# Two dimers, one hidden number

On the clean Si(001) surface, atoms pair into dimers that can tilt: one atom rises by $u$ and its partner sinks by $u$. In a two-orbital model of a single dimer, two electrons share the dangling orbitals, and a hopping energy $t$ couples one orbital to the other. Dimers A and B differ only in $t$. Each is released at rest from the same tilt and moves classically, without friction, while the rest of the crystal stays fixed.

**Find $t$ for each dimer from its motion in panel (a).** Panels (b) and (c) supply the energy curves and the periods.

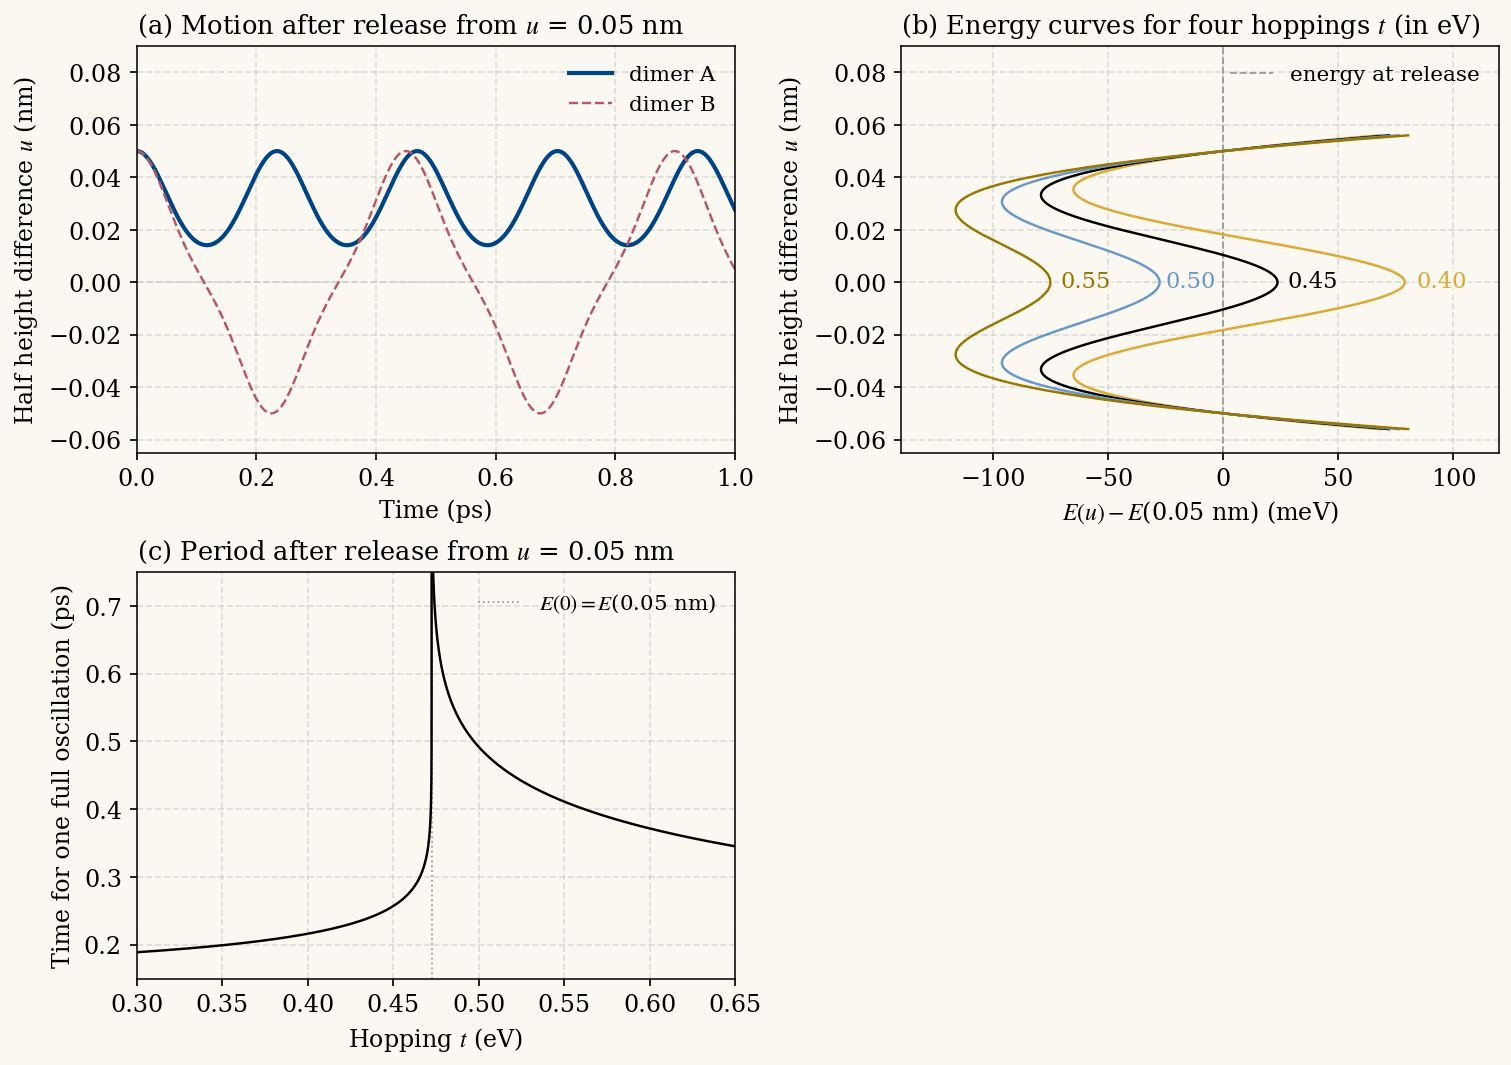

## Which side of the barrier?

Start with the sign of $u$. The solid curve never reaches zero, so A keeps the same atom raised. The dashed curve swings to the mirror-image tilt and back.

Panel (b) has $u$ on its vertical axis, as in panel (a), so heights can be carried straight across. With no friction, a dimer can visit only those parts of its energy curve that lie to the left of the vertical dashed line. For $t=0.40$ and $0.45$ eV, the central bulge at $u=0$ crosses that line and blocks the way. For $0.50$ and $0.55$ eV it does not. A therefore belongs to the first pair's side and B to the second's.

The order follows from how the electrons are shared. Hopping lowers the flat dimer's energy by the full $2t$. In a strongly tilted dimer the electrons already sit mostly on the raised atom, so the same increase in $t$ lowers the energy less. Measured from the release point, the barrier sinks as $t$ grows.

## From side to number

**Dimer A.** Read the height of the solid curve's troughs and carry it to panel (b). On the positive side, it falls about midway between the points where the $0.40$ and $0.45$ eV curves cross the release energy. That places $t$ between 0.42 and 0.43 eV.

The timing gives a second estimate. The fourth return to the top comes at about 0.94 ps, so one period is $0.94/4=0.235$ ps. Within the range of panel (c), only the left branch reaches so short a time, and it does so near $t=0.43$ eV. Turning point and period agree.

**Dimer B.** Its turning points are no help: they lie at $\pm0.05$ nm for any hopping that lets it cross. Only the timing is left. Halve the time of the dashed curve's second return to the top, and draw a horizontal line at that period in panel (c). The line meets the curve twice, once on the steep flank beside the dotted line and once on the right branch. The first solution describes a dimer that never changes the sign of its tilt, so panel (a) rules it out. The second gives $t\approx0.52$ eV.

**Answer:** $t_A\approx0.43$ eV, $t_B\approx0.52$ eV.

## The shoulder at zero

The dashed curve holds one more clue. Follow it down through $u=0$ near 0.11 ps: it is less steep there than a little before and after. A particle in a simple bowl would be fastest at the centre. B slows at the centre because it is climbing a hump, then speeds up again on the far side.

So B, too, has two tilted energy minima, with the flat geometry a maximum between them. Its height averages to zero over each full swing, yet zero is not where it would settle. If friction slowly drained its energy, B would end up tilted to one side, just like A.

The same hump explains the spike in panel (c). As $t$ approaches the dotted line from either side, the dimer comes ever closer to stopping at the barrier top, where the force vanishes. The period grows without limit, although the energy curve itself changes smoothly.